# Voltage drift from trap creation and filling: limits and scaling

## Model

- An SiO₂–HfO₂ stack on silicon is trap-free at $t=0$.
- Stress creates neutral electron traps at a constant rate $g$ per unit area, uniformly through the HfO₂ (thickness $d$, permittivity $\varepsilon=\varepsilon_r\varepsilon_0$), which adjoins the gate.
- Each empty trap fills at a constant rate $k$, taking charge $-q$. Traps neither emit nor anneal.

The areal density $n$ of filled traps obeys $\dot n=k(gt-n)$, so

$$n=gt-\frac gk\left(1-e^{-kt}\right).$$

Define the drift $\Delta V$ as the gate-voltage change that keeps the field in the SiO₂ fixed. By Gauss's law the HfO₂ field at distance $u$ from the gate then changes by $(qn/\varepsilon)(1-u/d)$. Integration over $u$ gives

$$\Delta V=\frac{qnd}{2\varepsilon}>0,$$

independent of the SiO₂ thickness.

## Dimensional analysis

The rates supply one time, $1/k$, and one density, $g/k$. With $x=kt$,

$$\Delta V=V_*f(x),\qquad f=x-1+e^{-x},\qquad V_*=\frac{qgd}{2\varepsilon k}.$$

Thus $g/k$, $d$ and $\varepsilon$ set the amplitude, while $kt$ selects the regime.

## Limits in time and filling rate

**Slow filling or short time, $kt\ll1$.** Expanding the exponential,

$$n=\frac{gkt^2}{2}\left[1-\frac{kt}{3}+O(x^2)\right].$$

Most traps are empty: the filled fraction is $kt/2$ to leading order.

**Fast filling or long time, $kt\gg1$.**

$$n=g\left(t-\frac1k\right)+\frac gk e^{-kt}.$$

Charge lags creation by $1/k$; the density of empty traps saturates at $g/k$.

**Crossover.** The leading terms $x^2/2$ and $x$ meet at $x=2$. The log–log slope

$$m=\frac{d\ln\Delta V}{d\ln t}=\frac{x(1-e^{-x})}{f(x)}$$

behaves as $2-x/3$ for small $x$ and $1+1/x$ for large $x$. It passes $3/2$ at $x$ = 2.15.

## Lifetime

Let failure occur at $\Delta V=V_c$, that is, at $n_c=2\varepsilon V_c/(qd)$. The lifetime $t_c=x_c/k$ solves

$$f(x_c)=y,\qquad y=\frac{kn_c}{g}=\frac{V_c}{V_*}.$$

Put $w=x_c-1-y=-e^{-x_c}$. Then $we^w=-e^{-1-y}$ with $-1<w<0$, which selects the principal Lambert branch:

$$kt_c=1+y+W_0\!\left(-e^{-1-y}\right).$$

**Fast creation, slow filling or tight criterion, $y\ll1$.** Inverting $y=x_c^2/2-x_c^3/6+\dots$ gives

$$t_c\simeq\sqrt{\frac{2n_c}{gk}}+\frac{n_c}{3g}.$$

**Slow creation, fast filling or loose criterion, $y\gg1$.** Since $W_0(z)\simeq z$ for small $z$,

$$t_c\simeq\frac{n_c}{g}+\frac1k-\frac{e^{-1-y}}{k}.$$

The leading terms cross at $y=2$, or $g_\times=kn_c/2$.

Differentiating $n_c=(g/k)f(kt_c)$ at fixed $n_c$, with $m$ taken at $x_c$,

$$d\ln t_c=-\frac1m\,d\ln g-\left(1-\frac1m\right)d\ln k.$$

Lifetime therefore scales as $(gk)^{-1/2}$ for small $y$ and as $1/g$ for large $y$.

For $x>0$, $f'=1-e^{-x}<\min(x,1)$ and $f>x-1$. Hence

$$\max\left(\sqrt{2y},\,y\right)<kt_c<y+1.$$

Projection with either leading term underestimates the lifetime.

## Numbers for a model stack

Assume $d$ = 3 nm, $\varepsilon_r$ = 20, $k$ = 0.01 s⁻¹ and the three creation rates tabulated. For a criterion $V_c$ = 30 mV, $n_c$ = 2.21 × 10¹² cm⁻². The crossovers lie at $2/k$ = 200 s and $g_\times$ = 1.11 × 10¹⁰ cm⁻² s⁻¹. The last two columns keep two terms of each expansion.

| $g$ (cm⁻² s⁻¹) | $y$ | $m$ at failure | $t_c$ (s) | Small-$y$ form (s) | Large-$y$ form (s) |
|---|---|---|---|---|---|
| 10⁹ | 22.1 | 1.05 | 2310 | 1400 | 2310 |
| 10¹⁰ | 2.21 | 1.37 | 317 | 284 | 321 |
| 10¹¹ | 0.221 | 1.78 | 74.8 | 73.9 | 122 |

In the first row, extrapolating the initial $t^2$ law predicts failure at 665 s, too early by a factor of 3.47.

The lifetime bends from the $1/g$ law at slow creation to the $g^{-1/2}$ law at fast creation and stays above both. The plot shows the exact $t_c$ and the two leading terms against $g$ for the model stack, with $k$ = 0.01 s⁻¹ and $V_c$ = 30 mV held fixed. Even the larger of the two terms falls short, most of all at $g_\times$, where the exact lifetime is 1.47 times either one.

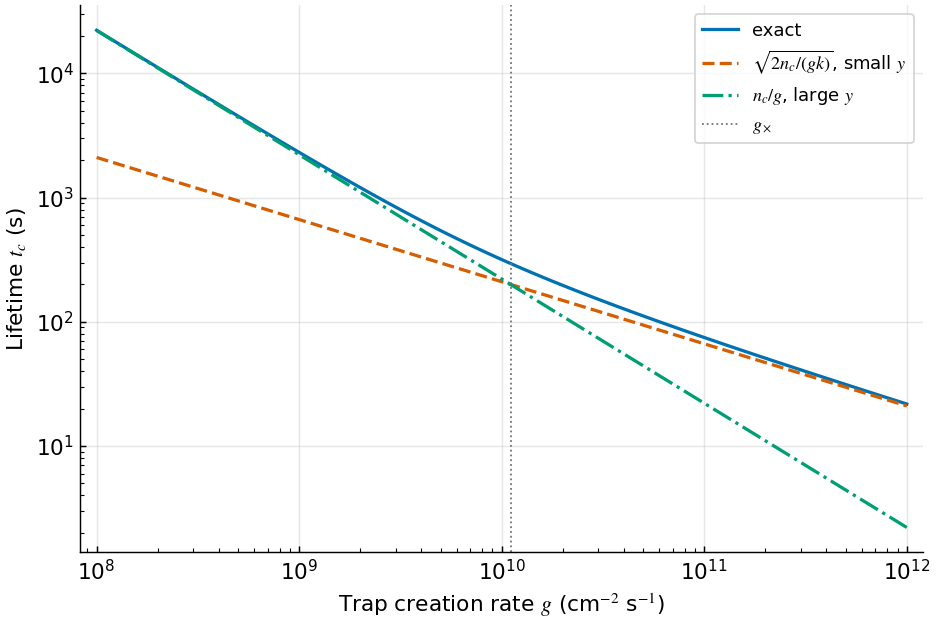

